# Universal thermal conductivity of line-node quasiparticles

**Lecturer:** Take a stack of identical superconducting planes, $n$ per cell of height $d$, with no hopping between them and no magnetic field. Each plane has a circular Fermi line of radius $k_F$, a Fermi velocity $v_F$ and a spin-singlet gap $\Delta_{\mathbf k}=\Delta_0\cos2\varphi$, where $\varphi$ is the angle between $\mathbf k$ and the $x$ axis. In the Nambu basis $(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})$ the mean-field Hamiltonian is

$$H_{\mathbf k}=\xi_{\mathbf k}\sigma_3+\Delta_{\mathbf k}\sigma_1,$$

with Pauli matrices $\sigma_i$ and the band energy $\xi_{\mathbf k}$ measured from the chemical potential. The gap is real, uniform and held fixed when the temperature or the impurity density changes. All scattering is elastic. We want the heat conductivity $\kappa$ of the quasiparticles along the planes.

**Student:** If impurities limit the heat flow, then halving their density should double $\kappa$.

**Lecturer:** That inference needs a fixed number of carriers, so we count the carriers first.

## Problem 1. The nodal cones

**Lecturer:** Linearise the spectrum near the zeros of the gap. Find the density of states $N(\omega)$ of a clean plane at the energy $\omega$, per area and for both spins.

### Solution

**Lecturer:** The square of $H_{\mathbf k}$ is $\xi^2+\Delta^2$ times the unit matrix, so the eigenvalues are $\pm p$ with $p=\sqrt{\xi^2+\Delta^2}$. They vanish at four points of the Fermi line, $\varphi=\pi/4+j\pi/2$ with $j=0,1,2,3$. At each node let $k_1$ be the displacement along the outward normal, and $k_2$ the displacement along the tangent in the direction of increasing gap. There $|d\Delta/d\varphi|=2\Delta_0$, and the arc length is $k_F\,d\varphi$, so

$$\xi=\hbar v_Fk_1,\qquad \Delta=\hbar v_2k_2,\qquad v_2=\frac{2\Delta_0}{\hbar k_F}.\tag{1}$$

**Student:** Those are points. Where are the line nodes?

**Lecturer:** Without hopping the energy is independent of $k_z$, so in the stack each point is a line along $k_z$.

Now put $\xi=p\cos\theta$ and $\Delta=p\sin\theta$, which gives $dk_1dk_2=p\,dp\,d\theta/(\hbar^2v_Fv_2)$. Our model consists of the four cones, cut off at $p_0=\Delta_0$. When they contribute equally,

$$\int\frac{d^2k}{(2\pi)^2}\,(\dots)=\frac2b\int_0^{p_0}p\,dp\,\langle\dots\rangle_\theta,\qquad b=\pi\hbar^2v_Fv_2,\tag{2}$$

where the brackets denote the average over $\theta$. Inserting $\delta(\omega-p)+\delta(\omega+p)$ gives, for $|\omega|<p_0$,

$$N(\omega)=\frac{2|\omega|}{b}.$$

**Student:** You left out a factor 2 for spin.

**Lecturer:** It is included. A filled state at $+p$ is a quasiparticle of spin up, and an empty state at $-p$ is one of spin down. The Nambu trace, taken over all $\mathbf k$ and both signs of $\omega$, counts each once.

## Problem 2. States made by impurities

**Lecturer:** Add randomly placed point impurities of potential $U\sigma_3$ and density $n_i$ per area of a plane. Use the self-consistent T-matrix approximation,

$$\Sigma=n_i\left(U^{-1}\sigma_3-g\right)^{-1},\qquad g=\int\frac{d^2k}{(2\pi)^2}\,G,$$

where $G=(\omega-\Sigma-H_{\mathbf k})^{-1}$ is the averaged retarded Green function. Take the unitary limit $U^{-1}=0$. Find the level width at zero energy and $N(0)$.

### Solution

**Lecturer:** Try a self-energy proportional to the unit matrix, and write $z=\omega-\Sigma$ with $\operatorname{Im}z>0$. Then $G=(z+H_{\mathbf k})/(z^2-p^2)$. The term in $H_{\mathbf k}$ averages to zero over $\theta$, and (2) gives

$$g=-\frac zb\ln\left(1-\frac{p_0^2}{z^2}\right),$$

with the principal branch of the logarithm. Thus $\Sigma=-n_i/g$ is proportional to the unit matrix, as we supposed, and $z$ obeys

$$\omega=z+\frac{n_ib}{z\ln(1-p_0^2/z^2)}.\tag{3}$$

At $\omega=0$ put $z=i\gamma$, where the width $\gamma$ is an energy. With the abbreviations

$$\ell=\ln\left(1+\frac{p_0^2}{\gamma^2}\right),\qquad \eta=\frac{p_0^2}{p_0^2+\gamma^2},$$

equation (3) becomes

$$\gamma^2\ell=n_ib.\tag{4}$$

**Student:** The clean plane has no states at zero energy to scatter into. Why isn't the answer $\gamma=0$?

**Lecturer:** Because $\Sigma=-n_i/g$ grows when $g$ shrinks. The left side of (4) tends to zero as $\gamma\to0$, so it cannot match a finite $n_i$ there. Its derivative with respect to $\gamma^2$ is $\ell-\eta$, which is positive because $\ell=-\ln(1-\eta)$. It therefore rises monotonically from 0 to $p_0^2$, and (4) has one positive root for $0<n_ib<p_0^2$.

Define the spectral matrix $A=(G^\dagger-G)/(2\pi i)$. At zero energy it is a multiple of the unit matrix,

$$A(\mathbf k,0)=a(p)\,\mathbb 1,\qquad a(p)=\frac{\gamma/\pi}{\gamma^2+p^2}.\tag{5}$$

Integrating its trace gives

$$N(0)=\frac4b\int_0^{p_0}p\,a(p)\,dp=\frac{2\gamma\ell}{\pi b}.\tag{6}$$

We define the lifetime belonging to this width by $\tau=\hbar/(2\gamma)$. The same impurities thus limit the lifetime and create the states at zero energy.

## Problem 3. The heat current

**Lecturer:** Express the thermal conductance $\kappa_\square$ of a square of one plane through $A$, and reduce the expression for $T\to0$.

### Solution

**Lecturer:** With the gap fixed, the Nambu Hamiltonian describes independent fermions. A state of energy $\omega$ is occupied according to the Fermi function $f(\omega)$ and carries the heat $\omega$. The velocity is the matrix

$$\mathbf V=\frac1\hbar\nabla_{\mathbf k}H_{\mathbf k}=\mathbf v_F\,\sigma_3+\mathbf v_2\,\sigma_1,\tag{7}$$

where, at a node, $\mathbf v_F$ points along $k_1$ and $\mathbf v_2$ along $k_2$.

**Student:** The gap is no kinetic energy. Why should its slope transport anything?

**Lecturer:** The energy of a wave packet travels with the group velocity $\nabla_{\mathbf k}p/\hbar=\mathbf v_F\cos\theta+\mathbf v_2\sin\theta$. This is the expectation value of (7) in the upper eigenstate. Without the $\sigma_1$ term, a packet with $\xi=0$ would stand still although its energy depends on $k_2$.

For independent fermions in static disorder, the Kubo–Greenwood formula of linear response gives

$$\kappa_\square=\frac1T\int d\omega\,\omega^2\left(-\frac{\partial f}{\partial\omega}\right)L(\omega),\qquad L(\omega)=\pi\hbar\int\frac{d^2k}{(2\pi)^2}\operatorname{Tr}[V_xAV_xA].\tag{8}$$

**Student:** You have replaced the disorder average of a product by the product of the averages. The missing part could depend on $n_i$.

**Lecturer:** In the T-matrix approximation the missing part is a ladder of impurity scatterings. For point impurities the T-matrix is independent of momentum, so the ladder begins with the factor $\int d^2k\,GV_xG$, each $G$ being retarded or advanced. Under $\mathbf k\to-\mathbf k$ the Green functions are even and $V_x$ is odd. The factor is zero, and so is the ladder.

To check the normalisation, set $\Delta=0$ and take a constant density of states $N$ and a constant width $\gamma$. Since $\int a^2\,d\xi=1/(2\pi\gamma)$, equation (8) returns the kinetic formula of a normal metal,

$$L_{\rm kin}=N\langle v_x^2\rangle\tau.\tag{9}$$

For the energy integral put $u=\omega/k_BT$ and use the Sommerfeld moments

$$\int_{-\infty}^\infty\frac{u^2\,du}{4\cosh^2(u/2)}=\frac{\pi^2}3,\qquad\int_{-\infty}^\infty\frac{u^4\,du}{4\cosh^2(u/2)}=\frac{7\pi^4}{15}.\tag{10}$$

As $T\to0$ at fixed $\gamma$, the thermal weight narrows around $\omega=0$, and

$$\frac{\kappa_\square}T\to\frac{\pi^2}3k_B^2\,L(0).\tag{11}$$

## Problem 4. The width drops out

**Lecturer:** Evaluate $L(0)$ and find $\kappa/T$ of the stack for $T\to0$ and $\gamma\ll\Delta_0$.

### Solution

**Lecturer:** At every node both velocity vectors lie along diagonals, so their squared $x$ components are $v_F^2/2$ and $v_2^2/2$. With $\operatorname{Tr}\sigma_i\sigma_j=2\delta_{ij}$ we get $\operatorname{Tr}V_x^2=v_F^2+v_2^2$. By (5), the trace in (8) is this constant times $a^2$. The radial integral is

$$\int_0^{p_0}p\,a^2\,dp=\frac1{\pi^2}\int_0^{p_0}\frac{\gamma^2p\,dp}{(\gamma^2+p^2)^2}=\frac{\eta}{2\pi^2}.$$

Multiplying by $\pi\hbar\,(v_F^2+v_2^2)\,(2/b)$ gives

$$L(0)=\eta L_0,\qquad L_0=\frac1{\pi^2\hbar}\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right).\tag{12}$$

For $\gamma\ll\Delta_0$ the factor $\eta$ tends to 1, with a correction of order $\gamma^2/\Delta_0^2$. The planes conduct in parallel, and there are $n/d$ of them per unit height. Equation (11) then yields the limiting value

$$\boxed{\frac{\kappa_0}T=\frac{k_B^2}{3\hbar}\,\frac nd\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right)}\tag{13}$$

Neither $\gamma$ nor $n_i$ appears in it, and this independence is what we mean by universal.

**Student:** Then the Kubo formula was unnecessary. The density of states goes as $\gamma$, the lifetime goes as $1/\gamma$, and (9) does the rest.

**Lecturer:** Try it. The group velocity gives $\langle v_x^2\rangle=(v_F^2+v_2^2)/4$ on averaging over $\theta$ and the nodes. With (6),

$$L_{\rm kin}=\frac{2\gamma\ell}{\pi b}\,\frac{v_F^2+v_2^2}4\,\frac\hbar{2\gamma}=\frac\ell4\,L_0.\tag{14}$$

**Student:** The powers of $\gamma$ cancel, but the logarithm survives. So one of the two calculations is wrong.

**Lecturer:** Equation (9) was derived for a constant density of states, which a cone lacks. The logarithm in $N(0)$ comes from the tail $a\propto\gamma/p^2$ of states with $p\gg\gamma$. Transport weights those states with $a^2\propto\gamma^2/p^4$, and that integral converges. For $p_0\to\infty$, the share of (12) from beyond a radius $p$ is $\gamma^2/(\gamma^2+p^2)$, so half comes from $p<\gamma$.

Your counting of the powers of $\gamma$ holds for this core. It covers an area proportional to $\gamma^2$ in momentum space and has a spectral height proportional to $1/\gamma$. Its density of states is therefore proportional to $\gamma$, with no logarithm, and cancels the $1/\gamma$ of the lifetime.

**Student:** I still distrust the cones. The actual gap is a cosine, and your cutoff is arbitrary.

**Lecturer:** Then check the leading term for $v_F\gg v_2$ without either. Keep the full gap and the $\sigma_3$ part of the velocity, write $d^2k=k_F\,d\varphi\,d\xi/(\hbar v_F)$, and integrate over all $\xi$ at a given $\gamma$:

$$L(0)=\frac{k_Fv_F}{4\pi^2}\int_0^{2\pi}\frac{\gamma^2\cos^2\varphi\,d\varphi}{(\gamma^2+\Delta_0^2\cos^22\varphi)^{3/2}}.$$

As $\gamma\to0$, each node contributes $1/(2\Delta_0)$ to the integral. Hence $L(0)\to k_Fv_F/(2\pi^2\Delta_0)=v_F/(\pi^2\hbar v_2)$, the first term of $L_0$. At $\gamma/\Delta_0$ = 0.01, numerical integration gives 1.0002 times this limit. The factor $\eta$ belongs to the cut-off cones, while the limit is common to both descriptions.

## Problem 5. How cold is cold enough?

**Student:** Let me remove the impurities one by one. Equation (13) says that nothing changes, even when nothing is left to scatter from. That cannot be right.

**Lecturer:** We took $T\to0$ first. Find the leading temperature correction, and with it the range of (13). Drop relative corrections of order $\gamma^2/p_0^2$, but keep $\ell$.

### Solution

**Lecturer:** At finite energy write $z=\Gamma(x+i)$ with $\Gamma>0$ and $x$ real. With the projectors $P_\pm=(1\pm H_{\mathbf k}/p)/2$,

$$A=A_+P_++A_-P_-,\qquad A_\pm=\frac{\Gamma/\pi}{(\Gamma x\mp p)^2+\Gamma^2}.$$

Write $V_x=\mathbf w\cdot\boldsymbol\sigma$ and $H_{\mathbf k}/p=\mathbf e\cdot\boldsymbol\sigma$, where $w^2=(v_F^2+v_2^2)/2$ and the unit vector $\mathbf e$ turns with $\theta$. Then

$$\operatorname{Tr}[V_xP_\pm V_xP_\pm]=(\mathbf w\cdot\mathbf e)^2,\qquad\operatorname{Tr}[V_xP_+V_xP_-]=w^2-(\mathbf w\cdot\mathbf e)^2.$$

Both average to $w^2/2$, so

$$\langle\operatorname{Tr}[V_xAV_xA]\rangle_\theta=\tfrac14(v_F^2+v_2^2)(A_++A_-)^2.$$

Extend the radial integral to infinity. The two squares combine into one integral of $|p|A_+^2$ over the whole real axis, and the cross term is elementary in the variable $p^2$:

$$\int_0^\infty p\,(A_+^2+A_-^2)\,dp=\frac{1+x\arctan x}{\pi^2},\qquad\int_0^\infty2p\,A_+A_-\,dp=\frac{\arctan x}{\pi^2x}.$$

The scale $\Gamma$ has dropped out, leaving

$$\frac{L(\omega)}{L_0}=\frac12\left[1+\left(x+\frac1x\right)\arctan x\right]=1+\frac{x^2}3+O(x^4).\tag{15}$$

**Student:** And $x=\omega/\gamma$.

**Lecturer:** That would ignore the energy dependence of the self-energy. Differentiate (3) at $z=i\gamma$. There the logarithm equals $\ell$, and $z$ times its derivative equals $-2\eta$. Using (4),

$$\frac{d\omega}{dz}=1+\frac{\ell-2\eta}\ell=2\left(1-\frac\eta\ell\right).$$

With $\eta=1$, to first order in $\omega$,

$$x=\frac{Z\omega}\gamma,\qquad Z=\frac\ell{2(\ell-1)}.$$

Insert (15) into (8). The two moments in (10) have the ratio $7\pi^2/5$, so

$$\frac\kappa T=\frac{\kappa_0}T\left[1+\epsilon+O(T^4)\right],\qquad\epsilon=\frac{7\pi^2}{15}\left(\frac{Zk_BT}\gamma\right)^2.\tag{16}$$

For $\ell>2$ the factor $Z$ lies between $1/2$ and 1. Under our premises of independent planes, a fixed gap and unitary point scatterers in the T-matrix approximation, (13) therefore holds for

$$k_BT\ll\gamma\ll\Delta_0.$$

As you remove impurities, (4) sends $\gamma$ to zero. The limiting value stays the same, but the temperature interval in which it is reached shrinks to nothing.

## Problem 6. A model for overdoped Tl₂Ba₂CuO₆

**Lecturer:** Represent overdoped Tl₂Ba₂CuO₆ by our stack, assuming the gap symmetry and the scattering used so far. All of the following parameters are assumed: $n$ = 2 planes per cell, $d$ = 2.3 nm, $v_F$ = 2.5 × 10⁵ m/s, $k_F$ = 7 nm⁻¹ and $\Delta_0$ = 5 meV.

(a) Find $\kappa_0/T$.

(b) For assumed impurity densities of 10¹⁰, 3 × 10¹⁰ and 10¹¹ cm⁻², find $\gamma$ and check the conditions at $T$ = 0.05 K.

(c) Treat the gap as unknown, and deduce it from a made-up reading $\kappa_0/T$ = 0.1 W/(m K²), taken to lie within the range of (13).

### Solution

**Lecturer:** For (a), equation (1) gives $v_2$ = 2170 m/s, so $v_F/v_2$ = 115. The prefactor $k_B^2/(3\hbar)$ is 6.03 × 10⁻¹³ W/K², and $n/d$ is 8.70 × 10⁸ m⁻¹. Equation (13) gives $\kappa_0/T$ = 0.06035 W/(m K²).

For (b), solve (4) numerically for each density. The lifetime follows from $\tau=\hbar/(2\gamma)$, and the other entries from (6), (12), (14) and (16).

| $n_i$ (cm⁻²) | 10¹⁰ | 3 × 10¹⁰ | 10¹¹ |
|---|---|---|---|
| $\gamma$ (meV) | 0.0967 | 0.183 | 0.378 |
| $\tau$ (ps) | 3.40 | 1.80 | 0.871 |
| $N(0)$ (eV⁻¹ nm⁻²) | 0.658 | 1.04 | 1.68 |
| $L_{\rm kin}/L_0=\ell/4$ | 1.97 | 1.65 | 1.29 |
| $\eta\kappa_0/T$ in W/(m K²) | 0.06033 | 0.06027 | 0.06001 |
| $\epsilon$ (%) | 0.30 | 0.089 | 0.023 |

The largest value of $k_BT/\gamma$ is 0.045, for the cleanest stack. The largest value of $\gamma/\Delta_0$ is 0.076, for the dirtiest. Both $\epsilon$ and $1-\eta$ stay below one per cent in all three cases.

The ratio $\kappa/\kappa_0$ for $T\to0$ is plotted against the impurity density, with $\gamma$ from (4) at fixed $\Delta_0$ = 5 meV and the assumed $v_F$ and $k_F$. The Kubo result $\eta$ stays close to the universal value 1 throughout and dips only slightly at the dirty end. The kinetic estimate $\ell/4$ keeps its logarithm and goes on rising as impurities are removed.

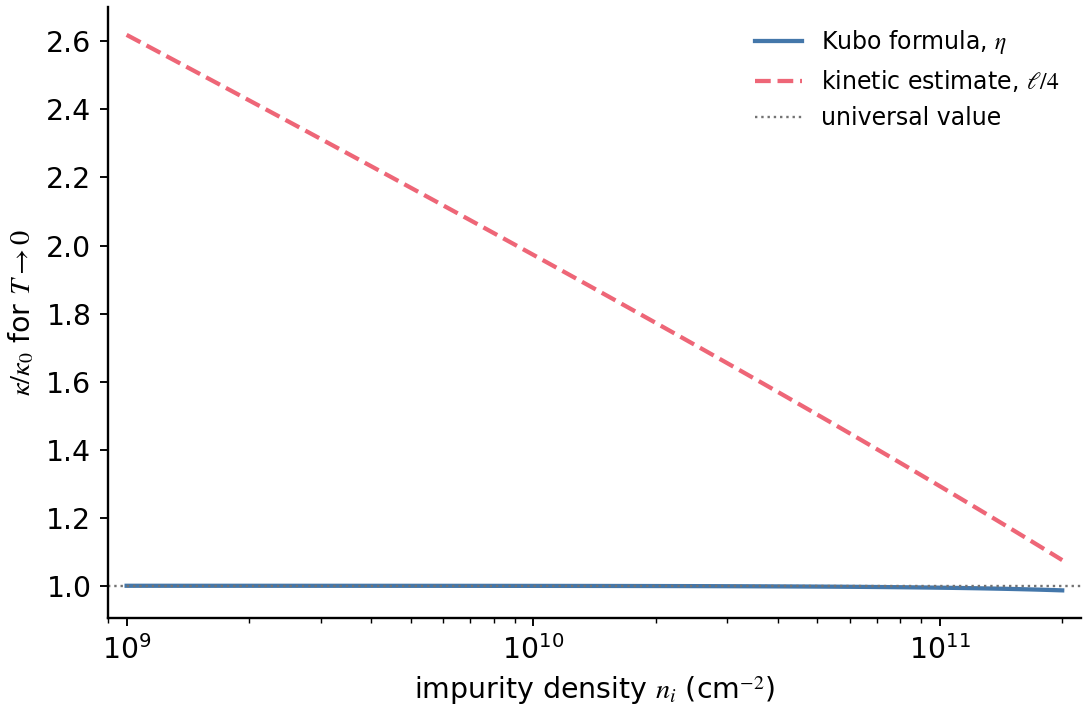

**Student:** Across the table the impurity density grows by a factor of 10. By my first argument the conductivity should have fallen by that factor.

**Lecturer:** The lifetime falls by a factor of 3.9, while $N(0)$ rises by a factor of 2.6. Their product, which sets the kinetic estimate, falls by 34 %. The zero-temperature limit of $\kappa/T$ from the Kubo formula falls by 0.53 %.

**Student:** Are these the values for the compound?

**Lecturer:** They are the model's values, since they rest on its assumed parameters. Part (c) shows how a reading would fix one of those parameters. Form the pure number

$$R=\frac{3\hbar d}{nk_B^2}\,\frac{\kappa_0}T=\frac{v_F}{v_2}+\frac{v_2}{v_F},$$

which for the made-up reading is 191.

**Student:** That is symmetric in the two velocities, so it cannot tell which is larger.

**Lecturer:** We need the further premise $v_F>v_2$. It selects the root

$$\frac{v_F}{v_2}=\frac{R+\sqrt{R^2-4}}2,\qquad\Delta_0=\frac{\hbar k_Fv_F}{2}\,\frac{v_2}{v_F}.$$

With the assumed $v_F$ and $k_F$ this gives $v_2$ = 1310 m/s and $\Delta_0$ = 3.02 meV. The reading exceeds the value in (a) and yields a smaller gap. Within $k_BT\ll\gamma\ll\Delta_0$, the gap slope follows from $\kappa_0/T$ without knowledge of the impurity density.